Student: You claim that a long diffusive resistor with hot electrons has Fano factor F = √3/4, whatever its length or material. I don't believe the phonons stay out of it.

Lecturer: That they stay out is an assumption, L ≪ ℓ_eph. Let's find where it enters and then drop it. First, the premises we keep:
• A uniform wire of length L and cross-section A has constant conductivity σ and a fixed voltage V > 0.
• Electrons collide with each other often enough to have a local temperature Te(x).
• The Wiedemann-Franz law holds, and thermoelectric heat is left out.
• The end contacts and the phonons are at zero temperature.
• S_I is the one-sided, low-frequency spectral density, so F = S_I/(2eI) with e > 0.

Student: Then start with the noise. Surely phonons change that formula too?

Lecturer: Not under these premises. A slice dx has resistance dx/(σA) and adds voltage noise 4k_B Te dx/(σA). The slices are independent, so their contributions add. Dividing the sum by R² gives

S_I = 4k_B G⟨Te⟩, with G = 1/R = σA/L and ⟨Te⟩ the average along the wire.

Phonons enter through Te(x) alone. That is also why the resistor is an electron thermometer: S_I/(4k_B G) reads ⟨Te⟩.

Student: So the assumption sits in the heat equation.

Lecturer: Yes. The heat flux is −L₀σTe dTe/dx, with L₀ = (π²/3)(k_B/e)². Let phonons remove the power ΣTe⁵ per volume. The balance is

−(L₀σ/2) d²(Te²)/dx² = σ(V/L)² − ΣTe⁵.

The usual derivation deletes the last term. To see what that costs, set u = x/L, Θ = V/√L₀ = (√3/π)eV/k_B and z = (Te/Θ)². Then

z″ = −2 + κz^(5/2), with z(0) = z(1) = 0 and κ = 2ΣL²Θ³/(σL₀).

Everything about the phonons is now in κ. Defining ℓ_eph = √(σL₀/(2ΣΘ³)) makes κ = (L/ℓ_eph)².

Student: And κ = 0 returns your result?

Lecturer: It gives z = w, where w = u(1 − u). The average of √w is π/8, so ⟨Te⟩ = πΘ/8 = (√3/8)eV/k_B. With I = GV, this gives F = 2k_B⟨Te⟩/(eV) = √3/4.

Student: Now put the phonons back.

Lecturer: To first order in κ, write z = w − κg. Then g″ = −w^(5/2), with g = 0 at both ends. Expanding the square root gives

⟨√z⟩ = π/8 − (κ/2)J, with J = ∫₀¹ g/√w du.

Student: Stop. You divided by √w, which vanishes at the contacts. The expansion must fail there.

Lecturer: The expansion needs κg/w to be small, and g vanishes there too. Since w ≤ 1/4, we have w^(5/2) ≤ 1/32. The function w/64 − g has second derivative −1/32 + w^(5/2) ≤ 0 and is zero at both ends. It is concave, hence nowhere negative. So g/w ≤ 1/64 along the whole wire, contacts included.

Student: Fine. But finding g looks unpleasant.

Lecturer: We can avoid it. Take h with h″ = −1/√w and h = 0 at both ends. Two integrations by parts, whose boundary terms vanish, give

J = ∫₀¹ h w^(5/2) du.

Set u = (1 − cos φ)/2, so √w = ½ sin φ and du = ½ sin φ dφ. By symmetry dh/du is zero at the midpoint, hence dh/du = π/2 − φ. Integrating from φ = 0,

h = ½[π/2 − (π/2 − φ)cos φ − sin φ].

Therefore J = (1/64)∫₀^π h sin⁶φ dφ. Three integrals over 0 to π are needed:
• ∫ sin⁶φ dφ = 5π/16.
• ∫ sin⁷φ dφ = 32/35.
• ∫ (π/2 − φ)cos φ sin⁶φ dφ = (1/7)(32/35), by parts.

Together they give J = 5π²/2¹² − 2/(5·7²). Dividing the drop κJ/2 by π/8 yields

F = (√3/4)(1 − cκ), to first order in κ,
c = 4J/π = 5π/2¹⁰ − 8/(5·7²·π) = 0.00495.

Student: The sign makes sense: phonons cool the electrons, so the noise falls. But is the correction visible in an AuPd thermometer?

Lecturer: Let me use a model resistor in place of the AuPd film. Its length is 10 μm and its bias is 0.15 mV. I assume σ = 3 × 10⁶ S/m and Σ = 2 × 10⁹ W m⁻³ K⁻⁵. The results belong to this model, not to measured AuPd. They are:
• Temperature scale: Θ = 0.960 K.
• Phonon length: ℓ_eph = 4.55 μm.
• Coupling parameter: κ = 4.82.
• First-order drop: cκ = 2.39 %.

The thermometer would read 377 mK without phonon cooling. The first correction lowers that by 8.99 mK.

Student: Hold on. Your L is larger than ℓ_eph. The assumption is plainly violated, and you report a few percent?

Lecturer: Look at what ℓ_eph was built from. It uses Θ, while the hottest point of the uncooled wire is at Θ/2. The fifth power turns that factor of two into 1/32. At that point the phonon term is κ/32 against a heating term of 2. The ratio is κ/64, here 7.54 %. Nearer the contacts the electrons are colder and the ratio is smaller still.

Student: Then κ isn't small, and I have no reason to trust a first-order formula.

Lecturer: So solve the full equation. Look for a symmetric profile that rises to z = m at the midpoint. Multiplying the equation by z′ and integrating gives

z′² = 4(m − z) − (4κ/7)(m^(7/2) − z^(7/2)).

Half the wire must have length 1/2 in u. With z = m(1 − s²), that condition and the average become

√m ∫₀¹ ds/√q = 1/2,
⟨√z⟩ = m ∫₀¹ 2√(1 − s²) ds/√q,
q(s) = 1 − (κm^(5/2)/7)[1 − (1 − s²)^(7/2)]/s².

The first line fixes m, and the second gives F = (√3/4)(8/π)⟨√z⟩. For our resistor:

No phonon cooling: F = 0.4330
First correction: F = 0.4227
Full heat equation: F = 0.4237

The full drop is 2.15 %, against 2.39 % at first order. In this model the first correction slightly overstates the cooling.

Student: If I want the first-order error down to 1 %, do I need a different film?

Lecturer: A lower bias will do. Since Θ is proportional to V, κ grows as V³L². At the same length, the first-order drop reaches 1 % at V = 0.112 mV. Below that bias it is smaller.

Compare the first-order formula with the full heat equation as the bias varies, with L = 10 μm and the assumed σ and Σ held fixed. Both curves for F start close to √3/4 and fall as V rises. The first-order curve falls faster, so it overstates the cooling more and more towards high bias.

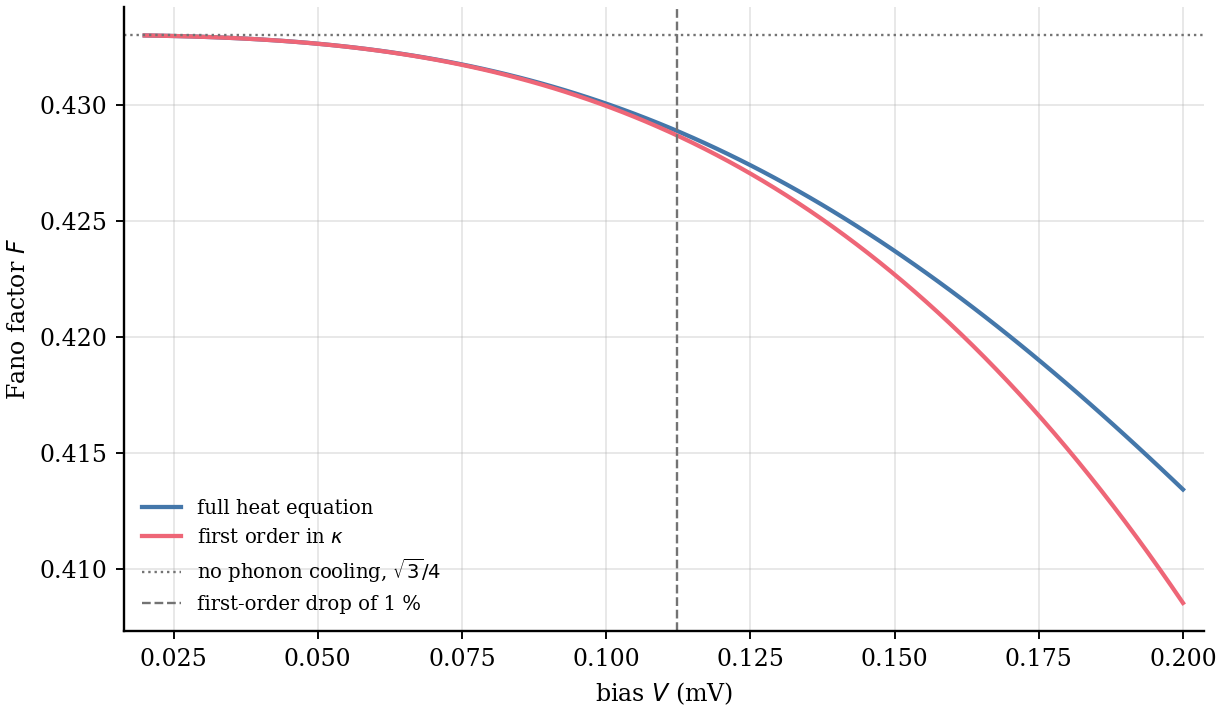

Student: So √3/4 doesn't depend on the length, but the error I make by using it does.

Lecturer: Yes. At fixed voltage, doubling L multiplies the first correction by four. Doubling V at fixed length multiplies it by eight.